Dear colleague,

The relief your etch produces follows the light pattern with a contrast reduced by the factor
\begin{equation}
M(K)=\frac{H(K)}{H(0)},\qquad
H(K)=\frac{s}{s+D\kappa}\,\frac{\alpha}{\alpha+\kappa},\qquad
\kappa=\sqrt{K^2+\frac{1}{L^2}} .
\label{eq:claim}
\end{equation}
Here $K=2\pi/\Lambda$ belongs to the grating period $\Lambda$, $D$ and $L$ are the diffusion coefficient and diffusion length of the holes, $s$ is the surface reaction velocity, and $\alpha$ is the decay constant of the absorbed light along the surface normal. I derive this from the premises below and then put in numbers for your grating on n-type GaAs.

\section*{Premises}

Let the solid fill $z>0$, with the etchant at $z<0$ and the grating lines along $y$.

\begin{enumerate}
\item The sample is thick: the hole density stays bounded as $z\to\infty$, and no back surface enters.
\item Holes are minority carriers that move by diffusion alone. There is no electric field, and $D$ and the lifetime $\tau$ are constants, with $L=\sqrt{D\tau}$. The symbol $p$ denotes the density of holes in excess of the dark value.
\item Each absorbed photon creates one electron--hole pair.
\item Holes are consumed at the surface at the rate $s\,p$ per unit area. Each formula unit dissolved takes a fixed number $\nu$ of them, and nothing dissolves in the dark.
\item The relief is shallow enough to treat the surface as a plane, both for the holes and for the light. The plane recedes so slowly that the hole density is steady in coordinates attached to it. The absorbed light does not change during the etch.
\end{enumerate}

\section*{The light pattern as a source of holes}

Two coherent beams arrive at equal and opposite angles, polarised along $y$. Inside the solid they have lateral wavenumbers $\pm K/2$ and, by symmetry, the same complex normal wavenumber $k_z$. With a suitable origin of $x$ and a common phase removed, their amplitudes $a$ and $b$ are real and positive, so
\begin{equation}
\left|e^{ik_zz}\left(a\,e^{iKx/2}+b\,e^{-iKx/2}\right)\right|^2
=e^{-\alpha z}\left(a^2+b^2\right)\left(1+m\cos Kx\right),
\end{equation}
where $\alpha=2\,\mathrm{Im}\,k_z$ and $m=2ab/(a^2+b^2)\le 1$. The absorbed power density is proportional to this expression. If $\Phi_0$ is the mean number of photons absorbed per unit area and time, the generation rate is therefore
\begin{equation}
G(x,z)=\alpha\Phi_0\,e^{-\alpha z}\left(1+m\cos Kx\right).
\label{eq:G}
\end{equation}
The prefactor is fixed by $\int_0^\infty\alpha e^{-\alpha z}\,dz=1$. The contrast of the light, defined as (maximum $-$ minimum)/(maximum $+$ minimum), is $m$.

\section*{One equation for each wavenumber}

The steady balance of diffusion, recombination and generation, with its surface condition, reads
\begin{equation}
D\left(\frac{\partial^2p}{\partial x^2}+\frac{\partial^2p}{\partial z^2}\right)-\frac{p}{\tau}+G=0,
\qquad
D\left.\frac{\partial p}{\partial z}\right|_{z=0}=s\,p(x,0).
\label{eq:balance}
\end{equation}
The sign in the surface condition follows from Fick's law: the hole flux along $-z$, out of the solid, is $+D\,\partial p/\partial z$.

Both equations are linear, and their coefficients do not depend on $x$. I therefore write
\begin{equation}
p(x,z)=u_0(z)+m\,u_K(z)\cos Kx .
\end{equation}
The second $x$-derivative multiplies the cosine by $-K^2$, and $1/\tau=D/L^2$. Each of the two functions then obeys
\begin{equation}
D\left(u''-\kappa^2u\right)+\alpha\Phi_0e^{-\alpha z}=0,
\qquad Du'(0)=s\,u(0),
\label{eq:mode}
\end{equation}
with $\kappa$ from \eqref{eq:claim} for $u_K$, and with $\kappa_0=1/L$ for $u_0$.

The bounded solution is unique. The difference of two such solutions obeys $w''=\kappa^2w$ and is bounded, so $w=Be^{-\kappa z}$. The surface condition gives $-D\kappa B=sB$, hence $B=0$.

\section*{The hole flux into the surface}

You need the surface flux $s\,u(0)$, and it can be had without the full profile. Multiply \eqref{eq:mode} by $e^{-\kappa z}$ and integrate over the solid. The first part is a total derivative,
\begin{equation}
e^{-\kappa z}\left(u''-\kappa^2u\right)=\frac{d}{dz}\left[e^{-\kappa z}\left(u'+\kappa u\right)\right],
\end{equation}
and its bracket vanishes at infinity, because $u$ and $u'$ are bounded there. What remains is
\begin{equation}
D\left[u'(0)+\kappa u(0)\right]
=\alpha\Phi_0\int_0^\infty e^{-(\alpha+\kappa)z}\,dz
=\frac{\alpha\Phi_0}{\alpha+\kappa}.
\label{eq:proj}
\end{equation}
Replacing $Du'(0)$ by $s\,u(0)$ gives $(s+D\kappa)\,u(0)=\alpha\Phi_0/(\alpha+\kappa)$, and so
\begin{equation}
s\,u(0)=\Phi_0\,\frac{s}{s+D\kappa}\,\frac{\alpha}{\alpha+\kappa}=\Phi_0H(K).
\label{eq:flux}
\end{equation}

A bounded solution does exist. For $\alpha\neq\kappa$ it is
\begin{equation}
u(z)=\frac{\alpha\Phi_0}{D(\kappa^2-\alpha^2)}
\left[e^{-\alpha z}-\frac{s+D\alpha}{s+D\kappa}\,e^{-\kappa z}\right],
\label{eq:profile}
\end{equation}
and for $\alpha=\kappa$ it is
\begin{equation}
u(z)=\frac{\Phi_0}{2D}\left[z+\frac{D}{s+D\kappa}\right]e^{-\kappa z}.
\end{equation}
Substitution into \eqref{eq:mode} confirms both.

\section*{From flux to relief}

Let $V$ be the volume of one formula unit. After a time $t$ the etched depth is
\begin{equation}
d(x)=\frac{V\Phi_0t}{\nu}\left[H(0)+m\,H(K)\cos Kx\right].
\end{equation}
The contrast of the depth is $m\,H(K)/H(0)$, while that of the light is $m$. Their ratio is $M(K)$, as claimed in \eqref{eq:claim}. The factors $V$, $\nu$, $\Phi_0$ and $t$ cancel. With $\beta=s/D$ the result becomes
\begin{equation}
M(K)=\frac{\beta+\kappa_0}{\beta+\kappa}\;\frac{\alpha+\kappa_0}{\alpha+\kappa}.
\label{eq:M}
\end{equation}

\section*{What this says about your choices}

\emph{Reaction and absorption play equal parts.} Equation \eqref{eq:M} is unchanged when $\beta$ and $\alpha$ are exchanged. The lengths $D/s$ and $1/\alpha$ therefore blur the relief in the same way. For $K>0$ each factor lies between 0 and 1 and rises towards 1 as its own rate, $\beta$ or $\alpha$, grows. A faster reaction and a more strongly absorbed wavelength both raise the contrast.

\emph{Fine gratings fade as the square of the period.} Each factor falls as $K$ grows, and
\begin{equation}
\lim_{K\to\infty}K^2M(K)=(\beta+\kappa_0)(\alpha+\kappa_0).
\end{equation}

\emph{A long diffusion length does not erase the pattern.} For $L\to\infty$ at fixed $K$ the transfer tends to
\begin{equation}
M_\infty(K)=\frac{\beta\,\alpha}{(\beta+K)(\alpha+K)},
\label{eq:Minf}
\end{equation}
which is not zero. The surface removes holes before they can spread without limit. A shorter $L$ does raise the contrast, since
\begin{equation}
\frac{\partial\ln M}{\partial\kappa_0}
=\sum_{q=\alpha,\beta}\left[\frac{1}{q+\kappa_0}-\frac{\kappa_0}{\kappa\,(q+\kappa)}\right]>0 .
\end{equation}
Each bracket is positive because $\kappa_0<\kappa$. The price is a smaller $H(0)$, that is, less material removed per photon.

\emph{Surface recombination acts like a faster sink.} Suppose holes also recombine at the surface with velocity $s_r$. The surface condition becomes $Du'(0)=(s+s_r)u(0)$, while the etching flux remains $s\,u(0)$. The step after \eqref{eq:proj} then gives $s/(s+s_r+D\kappa)$ as the first factor of $H$. Equation \eqref{eq:M} keeps its form with $\beta=(s+s_r)/D$. Recombination thus raises the relative contrast and lowers the mean etch rate.

\emph{The period for a required transfer.} Setting $M=c$ with $0<c<1$ in \eqref{eq:M} gives a quadratic equation for $\kappa$, whose positive root is
\begin{equation}
\kappa_c=-\frac{\alpha+\beta}{2}+\sqrt{\left(\frac{\alpha-\beta}{2}\right)^2+\frac{(\alpha+\kappa_0)(\beta+\kappa_0)}{c}},
\qquad
\Lambda_c=\frac{2\pi}{\sqrt{\kappa_c^2-\kappa_0^2}} .
\label{eq:Lc}
\end{equation}
Since $M$ falls with $K$, periods longer than $\Lambda_c$ transfer more than $c$.

\section*{Your grating in numbers}

Take the period $\Lambda=$ 250~nm and a vacuum wavelength $\lambda=$ 400~nm. The photon energy $hc/\lambda$ is 3.10~eV. This exceeds the GaAs band gap of 1.42~eV at 300~K (compiled value, Wing 2021), so the photons can create pairs across the gap. For beams entering from a medium of index 1 through layers parallel to the surface, the lateral wavenumber is conserved. The angle of each beam to the normal then follows from $\sin\theta=\lambda/(2\Lambda)$ and is 53.1 degrees.

The transport and surface parameters are assumed, so the results are those of a model n-type sample:
\begin{itemize}
\item assumed absorption length $1/\alpha=$ 50~nm;
\item assumed hole diffusion coefficient $D=$ 5~cm$^2$/s;
\item assumed hole diffusion length $L=$ 1000~nm;
\item assumed reaction velocity $s=$ 5000~m/s, with $s_r=0$.
\end{itemize}

These give $D/s=$ 100~nm and $1/\kappa=$ 39.8~nm. The reaction factor in \eqref{eq:M} is 0.313, the absorption factor is 0.465, and their product is
\begin{equation}
M=\text{0.146} .
\end{equation}

With a light contrast $m=$ 0.9 the relief contrast is 0.131. At a mean etched depth of 20~nm the depth varies with an amplitude $A=$ 2.62~nm, or 5.24~nm from crest to trough. Of the rates $\kappa$, $\alpha$ and $\beta$ the largest is $\kappa$, and $\kappa A=$ 0.0659. The relief is thus shallow against all three lengths, as the fifth premise requires.

The diffusion length exceeds the period, yet the pattern survives: even for $L\to\infty$, equation \eqref{eq:Minf} leaves a transfer of 0.126. The reaction factor is the smaller of the two, but speeding up the reaction has a ceiling. For $s\to\infty$ the transfer rises to the absorption factor, 0.465, which is still below one half. With all assumed parameters kept, equation \eqref{eq:Lc} puts a transfer of one half at a period of 898~nm. To reach one half at your present period by changing $s$ and $\alpha$, you must therefore shorten the absorption length.

How much of the light contrast reaches the relief at other periods, and how much could a faster reaction add? The plot shows $M$ against $\Lambda$ for the assumed $s=$ 5000~m/s and for $s\to\infty$, with $1/\alpha=$ 50~nm, $D=$ 5~cm$^2$/s and $L=$ 1000~nm held fixed. At your period even the curve for $s\to\infty$ lies below one half, while the curve for the assumed $s$ reaches one half only at 898~nm.

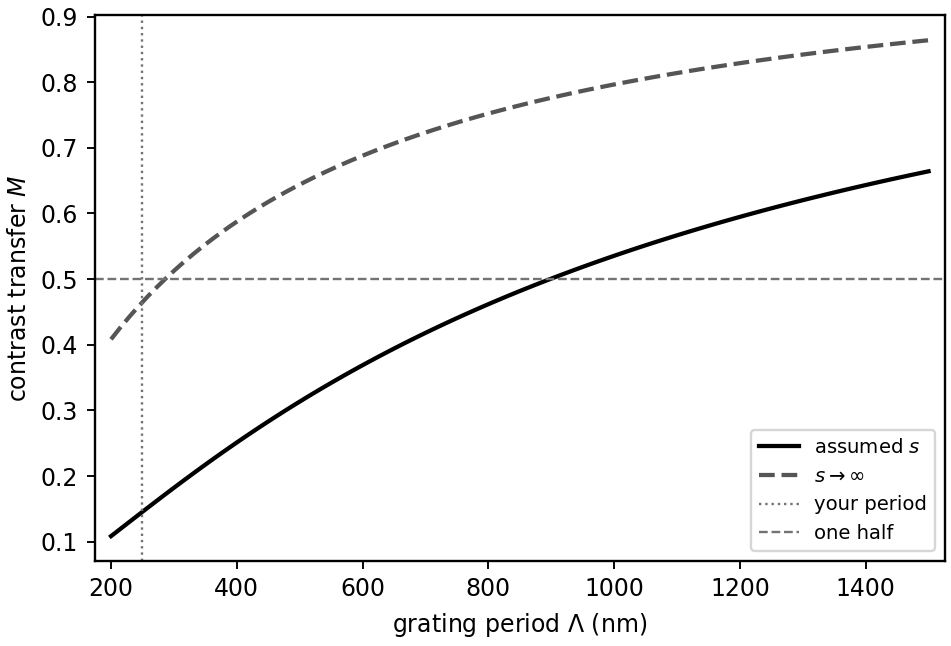

